## Mean cosmic-ray failure rate under supply ripple

**Problem.** A SiC module rated at 3300 V blocks the voltage of a fluctuating railway supply, $V=V_{dc}+V_a\sin\theta$ with $\theta=\omega t$, $V_{dc}=$ 1800 V and $V_a=$ 300 V. The failure rate $\lambda$ follows the instantaneous voltage. With $u=V-V_{dc}$, the model law for $|u|\le V_a$ is

$$\ln\frac{\lambda(V)}{\lambda(V_{dc})}=\frac{u}{V_s}-\frac{u^2}{2V_c^2},$$

with assumed parameters $V_s=$ 50 V and $V_c=$ 150 V. Find $M=\langle\lambda\rangle/\lambda(V_{dc})$, averaged over whole cycles.

Notation: $a=V_a/V_s=$ 6, $b=V_a^2/(2V_c^2)=$ 2, and $I_k$ is the modified Bessel function of the first kind.

### Attempt (WRONG)

1. The log-rate slope at $V_{dc}$ is $1/V_s$.
2. Hence $\lambda(V)=\lambda(V_{dc})\,e^{u/V_s}$ over the whole swing.
3. Averaging over a cycle gives

$$M=\frac{1}{2\pi}\int_0^{2\pi}e^{a\sin\theta}\,d\theta=I_0(a).$$

Wrong answer: $M=$ 67.2.

### Symptom

The slope of the given log-rate law is $1/V_s-u/V_c^2$. It stays positive up to $u=V_a$, because $V_a/V_c^2<1/V_s$ here. The highest rate in the cycle therefore occurs at the voltage peak, where

$$\frac{\lambda_{max}}{\lambda(V_{dc})}=e^{a-b}.$$

This equals 54.6. The attempt's average is larger than the maximum of the quantity averaged, which is impossible.

### Faulty line

Line 2 extends the slope at one point over the whole swing. The local voltage scale, defined as the reciprocal of the log-rate slope, is 30 V at the trough, 50 V at $V_{dc}$ and 150 V at the peak.

### Mended derivation

Keep the quadratic term:

$$M=\frac{1}{2\pi}\int_0^{2\pi}e^{a\sin\theta-b\sin^2\theta}\,d\theta .$$

Since $-b\sin^2\theta=-\frac b2+\frac b2\cos2\theta$, use the uniformly convergent expansion

$$e^{z\cos\varphi}=I_0(z)+2\sum_{k=1}^{\infty}I_k(z)\cos k\varphi$$

with $z=b/2$ and $\varphi=2\theta$. The averages still needed follow from the same expansion with $z=a$, after substituting $\theta=\pi/2-\varphi$:

$$\frac{1}{2\pi}\int_0^{2\pi}e^{a\sin\theta}\cos2k\theta\,d\theta=(-1)^kI_{2k}(a).$$

Therefore

$$\boxed{M=e^{-b/2}\left[I_0\!\left(\tfrac b2\right)I_0(a)+2\sum_{k=1}^{\infty}(-1)^kI_k\!\left(\tfrac b2\right)I_{2k}(a)\right]}$$

**Correct answer:** $M=$ 13.5, which lies below the peak ratio.

**Straight-line limit.** For $b=0$, every term with $k\ge1$ vanishes and $M=I_0(a)$. Since $I_0(a)=\sum_{k\ge0}(a/2)^{2k}/(k!)^2$, this exceeds 1 for any nonzero ripple.

**Small-ripple limit.** To second order in $V_a$,

$$M=1+\frac{V_a^2}{4}\left(\frac{1}{V_s^2}-\frac{1}{V_c^2}\right).$$

With the bend included, a sufficiently small ripple raises the mean rate if $V_s<V_c$, as here.

### Size of the error

The attempt overstates the model module's mean failure rate by the factor $I_0(a)/M=$ 4.99. The sign of the error follows from the integrand: for $b>0$, the factor $e^{-b\sin^2\theta}$ is below 1 except where $\sin\theta=0$, so $M<I_0(a)$.

Line 2 of the attempt, which extends the slope at $V_{dc}$ over the whole swing, is tested here by plotting its mean $I_0(a)$ and the correct $M$ against the ripple amplitude $V_a$, with $V_s=$ 50 V and $V_c=$ 150 V held fixed. The two curves nearly coincide for small ripple and separate as $V_a$ grows, until they differ by the factor 4.99 at $V_a=$ 300 V.

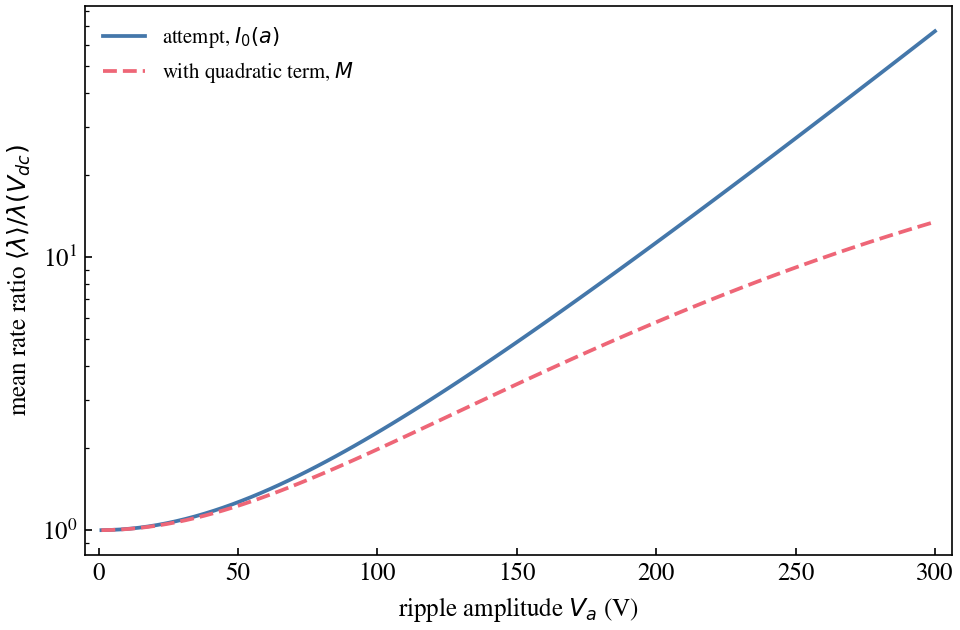

